# Rephasing two-dimensional spectrum line shapes

A rephasing two-dimensional spectrum of an inhomogeneously broadened resonance has two widths. The width along the diagonal and the width across it depend differently on the dephasing rate $\gamma$ and on the spread $\sigma$ of resonance frequencies. This section derives the spectrum for any ratio $\sigma/\gamma$, obtains the two limiting line shapes, and proves bounds that connect them.

## Premises and conventions

1. Each emitter is a two-level system with ground state $|g\rangle$, excited state $|e\rangle$ and angular transition frequency $\omega$. Emitters do not interact, and each starts in $|g\rangle$.
2. Three weak pulses with phases $\phi_j=\mathbf k_j\cdot\mathbf r$ arrive in the order $j=1,2,3$. They are short enough to act instantaneously and with the same pulse area $\theta_j$ on all emitters. The rotating-wave approximation holds.
3. Between pulses the coherences decay at the rate $\gamma>0$, equal for all emitters. The excited state relaxes to the ground state at the rate $\kappa$, also equal for all.
4. The frequency of each emitter is constant in time. Over the ensemble, $\omega=\omega_0+\delta$, where $\delta$ has the Gaussian density
$$g(\delta)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-\delta^2/2\sigma^2},\qquad \sigma>0,$$
taken over the whole real line.
5. The detected field is proportional to the polarization emitted in the direction $-\mathbf k_1+\mathbf k_2+\mathbf k_3$.

The delay between pulses 1 and 2 is $\tau$, the waiting time between pulses 2 and 3 is $t_w$, and $t$ is the time after pulse 3. The waiting time is held fixed. Here $\gamma$ is the decay rate of the coherence amplitude, and $\sigma$ is a standard deviation in angular frequency.

## The signal in the time domain

A pulse acts through the unitary operator $\exp(i\theta_jV_j/2)$ with
$$V_j=e^{i\phi_j}|e\rangle\langle g|+e^{-i\phi_j}|g\rangle\langle e| .$$
To first order in $\theta_j$ it changes the density matrix by $\tfrac{i}{2}\theta_j[V_j,\rho]$.

**First pulse.** From $\rho=|g\rangle\langle g|$ the commutator is
$$[V_1,|g\rangle\langle g|]=e^{i\phi_1}|e\rangle\langle g|-e^{-i\phi_1}|g\rangle\langle e| .$$
The detected direction requires the phase $-\phi_1$, which selects the term $-\tfrac{i}{2}\theta_1e^{-i\phi_1}|g\rangle\langle e|$. During $\tau$ this coherence acquires the factor $e^{(i\omega-\gamma)\tau}$.

**Second pulse.** The relevant commutator is
$$[V_2,|g\rangle\langle e|]=e^{i\phi_2}\left(|e\rangle\langle e|-|g\rangle\langle g|\right).$$
The coherence thus becomes a population difference with phase $\phi_2-\phi_1$. Relaxation from $|e\rangle$ to $|g\rangle$ multiplies this difference by $e^{-\kappa t_w}$ during the waiting time.

**Third pulse.** Here
$$[V_3,|e\rangle\langle e|-|g\rangle\langle g|]=-2e^{i\phi_3}|e\rangle\langle g|+2e^{-i\phi_3}|g\rangle\langle e| .$$
The first term carries the required phase $+\phi_3$. It evolves during $t$ with the factor $e^{(-i\omega-\gamma)t}$.

Multiplying the factors gives the coherence that radiates in the detected direction:
$$\rho_{eg}=-\frac{i}{4}\,\theta_1\theta_2\theta_3\,e^{i(-\phi_1+\phi_2+\phi_3)}\,e^{-\kappa t_w}\,e^{-\gamma(t+\tau)-i\omega(t-\tau)} .$$
The prefactor before the last exponential is the same for all frequencies and does not depend on $t$ or $\tau$. It is divided out.

The ensemble average uses the Fourier transform of a Gaussian,
$$\int_{-\infty}^{\infty}g(\delta)\,e^{-i\delta(t-\tau)}\,d\delta=e^{-\sigma^2(t-\tau)^2/2}.$$
The averaged signal is therefore, for $t,\tau\ge 0$,
$$s(t,\tau)=\exp\!\left[-\gamma(t+\tau)-i\omega_0(t-\tau)-\tfrac12\sigma^2(t-\tau)^2\right]. \tag{1}$$
The frequency spread cancels at $t=\tau$, while the decay by $\gamma$ depends on the sum $t+\tau$.

## The two-dimensional transform

The spectrum is defined with opposite signs for the two Fourier transforms,
$$S(\omega_t,\omega_\tau)=\int_0^\infty\! dt\int_0^\infty\! d\tau\; s(t,\tau)\,e^{i\omega_tt-i\omega_\tau\tau}.$$
With this choice the resonance lies at positive values on both axes, at $\omega_t=\omega_\tau=\omega_0$. Let $x=\omega_t-\omega_0$ and $y=\omega_\tau-\omega_0$ be the detunings. Equation (1) gives
$$S(x,y)=\int_0^\infty\! dt\int_0^\infty\! d\tau\;e^{-\gamma(t+\tau)+ixt-iy\tau-\sigma^2(t-\tau)^2/2}. \tag{2}$$
The integral converges absolutely because $\gamma>0$, so the order of integration is free.

Split the quadrant along $t=\tau$. In the part $t>\tau$, put $t=\tau+u$ with $u>0$. The integrand becomes
$$e^{-[2\gamma-i(x-y)]\tau}\;e^{-(\gamma-ix)u-\sigma^2u^2/2}.$$
In the part $\tau>t$, put $\tau=t+u$ with $u>0$. The integrand becomes
$$e^{-[2\gamma-i(x-y)]t}\;e^{-(\gamma+iy)u-\sigma^2u^2/2}.$$
Both parts factorize. Define, for $\operatorname{Re}z>0$,
$$F(z)=\int_0^\infty e^{-zu-\sigma^2u^2/2}\,du. \tag{3}$$
The integral over the remaining time gives the same denominator in both parts, and the sum is
$$\boxed{\,S(x,y)=\frac{F(\gamma-ix)+F(\gamma+iy)}{2\gamma-i(x-y)}\,} \tag{4}$$

The function $F$ has a closed form. For real positive $z$, complete the square,
$$\frac{\sigma^2u^2}{2}+zu=\frac12\left(\sigma u+\frac z\sigma\right)^2-\frac{z^2}{2\sigma^2},$$
and substitute $v=(\sigma u+z/\sigma)/\sqrt2$. This gives
$$F(z)=\sqrt{\frac{\pi}{2}}\,\frac1\sigma\;e^{z^2/2\sigma^2}\operatorname{erfc}\!\left(\frac{z}{\sqrt2\,\sigma}\right). \tag{5}$$
Both sides are analytic for $\operatorname{Re}z>0$, so the equality extends from the positive real axis to that half-plane.

## The two slices

The diagonal slice is $x=y=d$. The cross-diagonal slice through the center is $x=d$, $y=-d$. In both cases $d$ is the detuning read on one axis. The Euclidean distance from the center in the $(\omega_t,\omega_\tau)$ plane is $\sqrt2\,|d|$, so widths measured along the cut itself are larger by $\sqrt2$ than the widths in $d$ used here.

On the diagonal, the two terms in the numerator of (4) are complex conjugates, and
$$S_{\rm d}(d)=\frac{\operatorname{Re}F(\gamma-id)}{\gamma}. \tag{6}$$
On the cross-diagonal the two terms are equal, and
$$S_{\rm c}(d)=\frac{F(\gamma-id)}{\gamma-id}. \tag{7}$$
The amplitude of the spectrum means $|S|$. Full widths at half maximum (FWHM) below refer to this amplitude.

### Homogeneous limit

For $\sigma\to0$ at fixed $\gamma$, equation (3) gives $F(z)\to1/z$. The numerator of (4) becomes
$$\frac1{\gamma-ix}+\frac1{\gamma+iy}=\frac{2\gamma-i(x-y)}{(\gamma-ix)(\gamma+iy)},$$
and the denominator cancels:
$$S(x,y)\to\frac{1}{(\gamma-ix)(\gamma+iy)} .$$
The slices are
$$S_{\rm d}=\frac{1}{\gamma^2+d^2},\qquad S_{\rm c}=\frac{1}{(\gamma-id)^2}.$$
Their phases differ, but both amplitudes equal $1/(\gamma^2+d^2)$. Half of the peak amplitude is reached at $|d|=\gamma$, so the FWHM is $2\gamma$ on both slices.

### Inhomogeneous limit

Substitute $v=\sigma u$ in (3):
$$\sigma F(\gamma-id)=\int_0^\infty e^{-v^2/2-(\gamma/\sigma)v+i(d/\sigma)v}\,dv .$$
The integrand is bounded in modulus by $e^{-v^2/2}$, so limits may be taken under the integral.

For the diagonal, let $\gamma/\sigma\to0$ at fixed $d/\sigma$. The real part is half of a Gaussian Fourier integral, and
$$S_{\rm d}(d)\simeq\sqrt{\frac\pi2}\,\frac{1}{\gamma\sigma}\,e^{-d^2/2\sigma^2}. \tag{8}$$
The diagonal FWHM is then $2\sqrt{2\ln2}\,\sigma$.

For the cross-diagonal, let $\gamma/\sigma\to0$ at fixed $d/\gamma$. Then $d/\sigma\to0$ too, the integral tends to $\sqrt{\pi/2}$, and
$$S_{\rm c}(d)\simeq\sqrt{\frac\pi2}\,\frac1\sigma\,\frac{1}{\gamma-id}. \tag{9}$$
The amplitude is proportional to $1/\sqrt{\gamma^2+d^2}$. The half-maximum condition $\sqrt{\gamma^2+d^2}=2\gamma$ gives $|d|=\sqrt3\,\gamma$, hence
$$\text{FWHM}=2\sqrt3\,\gamma .$$
The real part of (9) is proportional to $\gamma/(\gamma^2+d^2)$ and has the FWHM $2\gamma$. The squared amplitude also has the FWHM $2\gamma$. The factor $\sqrt3$ thus belongs to the amplitude.

## Bounds between the limits

When $\sigma$ is comparable to $\gamma$, neither limit applies. The widths still obey bounds that hold for all $\sigma>0$.

### Diagonal slice

Write $e^{-\sigma^2u^2/2}$ in (3) as the Fourier transform of $g$ and integrate over $u$. For any $\Gamma>0$,
$$\operatorname{Re}F(\Gamma-id)=\Gamma\,L_\Gamma(d),\qquad L_\Gamma(d)=\int_{-\infty}^{\infty}\frac{g(\delta)\,d\delta}{\Gamma^2+(d-\delta)^2}. \tag{10}$$
Equation (6) then reads $S_{\rm d}=L_\gamma(d)$. This is a Voigt profile, the convolution of a Gaussian with a Lorentzian.

The profile decreases with $|d|$. To show this, shift the integration variable so that the derivative acts on $g$, and use that $g'$ is odd:
$$L_\Gamma'(d)=\int_0^\infty g'(\delta)\left[\frac1{\Gamma^2+(d-\delta)^2}-\frac1{\Gamma^2+(d+\delta)^2}\right]d\delta .$$
For $d>0$ the bracket is positive and $g'(\delta)$ is negative, so $L_\Gamma'(d)<0$. Since $L_\Gamma$ is even and tends to zero at large $|d|$, its half-width is unique.

Two lower bounds on the profile follow by pairing $\delta$ with $-\delta$. First, direct algebra gives
$$\frac12\left[\frac{1}{\Gamma^2+(d-\delta)^2}+\frac{1}{\Gamma^2+(d+\delta)^2}\right]-\frac{\Gamma^2}{(\Gamma^2+d^2)(\Gamma^2+\delta^2)}$$
$$=\frac{d^2\delta^2\,(5\Gamma^2+d^2+\delta^2)}{(\Gamma^2+d^2)(\Gamma^2+\delta^2)[\Gamma^2+(d-\delta)^2][\Gamma^2+(d+\delta)^2]}\ge0 .$$
Multiplication by $g(\delta)$ and integration yield
$$L_\Gamma(d)\ge\frac{\Gamma^2}{\Gamma^2+d^2}\,L_\Gamma(0). \tag{11}$$
Second, change the integration variable in (10) to $q=d-\delta$, which moves the shift into the Gaussian. The pair $\pm q$ then contributes
$$g(d-q)+g(d+q)=2\,e^{-d^2/2\sigma^2}\,g(q)\cosh\frac{dq}{\sigma^2}\ge2\,e^{-d^2/2\sigma^2}\,g(q),$$
so that $L_\Gamma(d)\ge e^{-d^2/2\sigma^2}L_\Gamma(0)$.

With $\Gamma=\gamma$, the diagonal FWHM $W_{\rm d}$ satisfies both
$$W_{\rm d}\ge2\gamma\qquad\text{and}\qquad W_{\rm d}\ge2\sqrt{2\ln2}\,\sigma. \tag{12}$$

### Cross-diagonal slice

An upper bound on the amplitude comes directly from (3). The modulus of the integral is at most the integral of the modulus, so $|F(\gamma-id)|\le F(\gamma)$, and (7) gives
$$\frac{|S_{\rm c}(d)|}{S_{\rm c}(0)}\le\frac{\gamma}{\sqrt{\gamma^2+d^2}} .$$

For a lower bound, write $|F|^2$ as a double integral over $u$ and $u'$. The exchange of $u$ and $u'$ leaves its real part unchanged, so it equals twice the part with $u>u'$. Put $u'=v$ and $u=v+p$ with $v,p>0$. Then $u^2+u'^2=2v^2+2vp+p^2$, and
$$|F(\gamma-id)|^2=2\int_0^\infty\! dv\,e^{-\sigma^2v^2-2\gamma v}\int_0^\infty\! dp\,e^{-\sigma^2p^2/2-(\gamma+\sigma^2v)p}\cos(dp).$$
The inner integral is $\operatorname{Re}F(\Gamma_v-id)$ with $\Gamma_v=\gamma+\sigma^2v$. By (10),
$$|F(\gamma-id)|^2=2\int_0^\infty e^{-\sigma^2v^2-2\gamma v}\,\Gamma_v\,L_{\Gamma_v}(d)\,dv. \tag{13}$$
This is a sum of Voigt profiles with positive weights. Two consequences follow.

- Each profile decreases with $|d|$, so $|F(\gamma-id)|$ does too. The factor $1/|\gamma-id|$ also decreases, and the half-width of $|S_{\rm c}|$ is unique.
- Since $\Gamma_v\ge\gamma$, the factor $\Gamma_v^2/(\Gamma_v^2+d^2)$ in (11) is at least $\gamma^2/(\gamma^2+d^2)$. Hence $|F(\gamma-id)|\ge F(\gamma)\,\gamma/\sqrt{\gamma^2+d^2}$.

Together with the upper bound,
$$\frac{\gamma^2}{\gamma^2+d^2}\le\frac{|S_{\rm c}(d)|}{S_{\rm c}(0)}\le\frac{\gamma}{\sqrt{\gamma^2+d^2}} . \tag{14}$$
The left side equals one half at $|d|=\gamma$, and the right side equals one half at $|d|=\sqrt3\,\gamma$. The cross-diagonal FWHM $W_{\rm c}$ therefore obeys
$$\boxed{\,2\gamma\le W_{\rm c}\le2\sqrt3\,\gamma\,} \tag{15}$$
for all $\sigma>0$. The lower end is approached in the homogeneous limit and the upper end in the inhomogeneous limit. A cross-diagonal width alone confines the dephasing rate to $W_{\rm c}/2\sqrt3\le\gamma\le W_{\rm c}/2$.

## Summary of the line shapes

| Slice | Amplitude for $\sigma\to0$ | Amplitude for $\sigma\gg\gamma$ | FWHM in $d$ for $\sigma\gg\gamma$ |
|---|---|---|---|
| Diagonal | $1/(\gamma^2+d^2)$ | $\propto e^{-d^2/2\sigma^2}$ | $2\sqrt{2\ln2}\,\sigma$ |
| Cross-diagonal | $1/(\gamma^2+d^2)$ | $\propto1/\sqrt{\gamma^2+d^2}$ | $2\sqrt3\,\gamma$ |

The last two columns hold at fixed $d/\sigma$ for the diagonal and at fixed $d/\gamma$ for the cross-diagonal.

## Illustration: comparable broadenings in encapsulated MoSe$_2$

Consider a model of the exciton resonance in a MoSe$_2$ monolayer encapsulated in hBN. The premises above are taken to hold, with an assumed dephasing energy $\hbar\gamma=$ 0.5 meV and an assumed inhomogeneous standard deviation $\hbar\sigma=$ 0.6 meV. The ratio is $r=\sigma/\gamma=$ 1.2, and the coherence time is $1/\gamma=$ 1.32 ps.

With $\xi=d/\gamma$ and $E(a)=e^{a^2}\operatorname{erfc}(a)$, equations (5)–(7) turn the half-maximum conditions into
$$\operatorname{Re}E\!\left(\frac{1-i\xi_{\rm d}}{\sqrt2\,r}\right)=\frac12E\!\left(\frac{1}{\sqrt2\,r}\right),$$
$$\frac{1}{\sqrt{1+\xi_{\rm c}^2}}\left|E\!\left(\frac{1-i\xi_{\rm c}}{\sqrt2\,r}\right)\right|=\frac12E\!\left(\frac{1}{\sqrt2\,r}\right).$$
Their positive roots are $\xi_{\rm d}=$ 2.02 and $\xi_{\rm c}=$ 1.41. The energy widths are $\hbar W=2\xi\hbar\gamma$:

| Slice | Model FWHM (meV) | Homogeneous-limit formula (meV) | Inhomogeneous-limit formula (meV) |
|---|---|---|---|
| Diagonal | 2.02 | 1.00 | 1.41 |
| Cross-diagonal | 1.41 | 1.00 | 1.73 |

The diagonal width exceeds both of its limiting values, in agreement with (12). The cross-diagonal width lies between its two limiting values, in agreement with (15).

The plot below shows both model widths as functions of $\hbar\sigma$, with the dephasing energy held at $\hbar\gamma=$ 0.5 meV. The diagonal width keeps growing with $\hbar\sigma$ and stays above the Gaussian-limit line. The cross-diagonal width rises from near $2\hbar\gamma$ toward $2\sqrt3\,\hbar\gamma$ and remains between these two bounds.

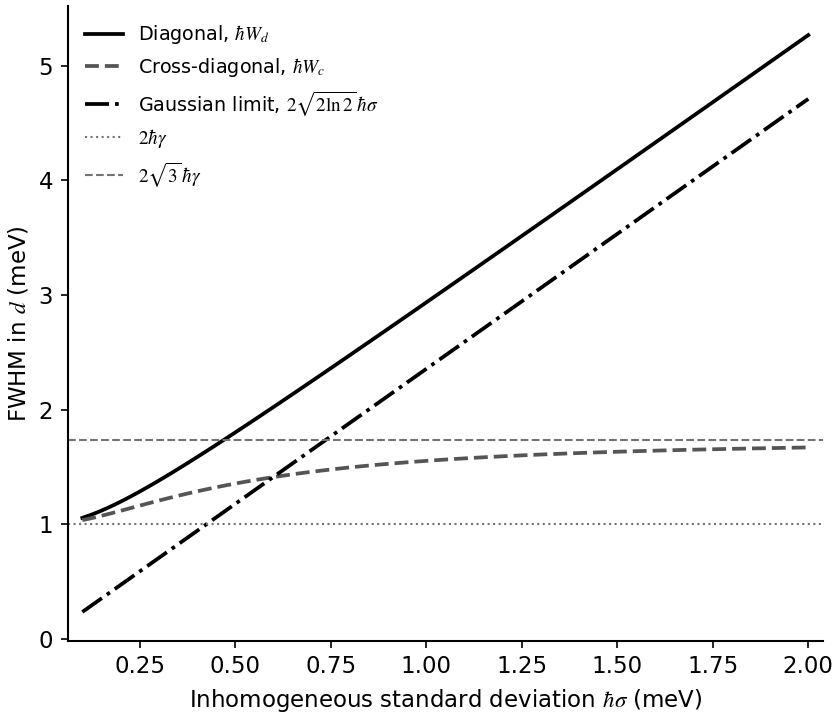

If the cross-diagonal width were read with the inhomogeneous formula, it would return $\hbar\gamma=$ 0.408 meV, below the model's input. The homogeneous formula would return 0.706 meV, above it. The Gaussian formula applied to the diagonal width would return $\hbar\sigma=$ 0.859 meV, which is also too large.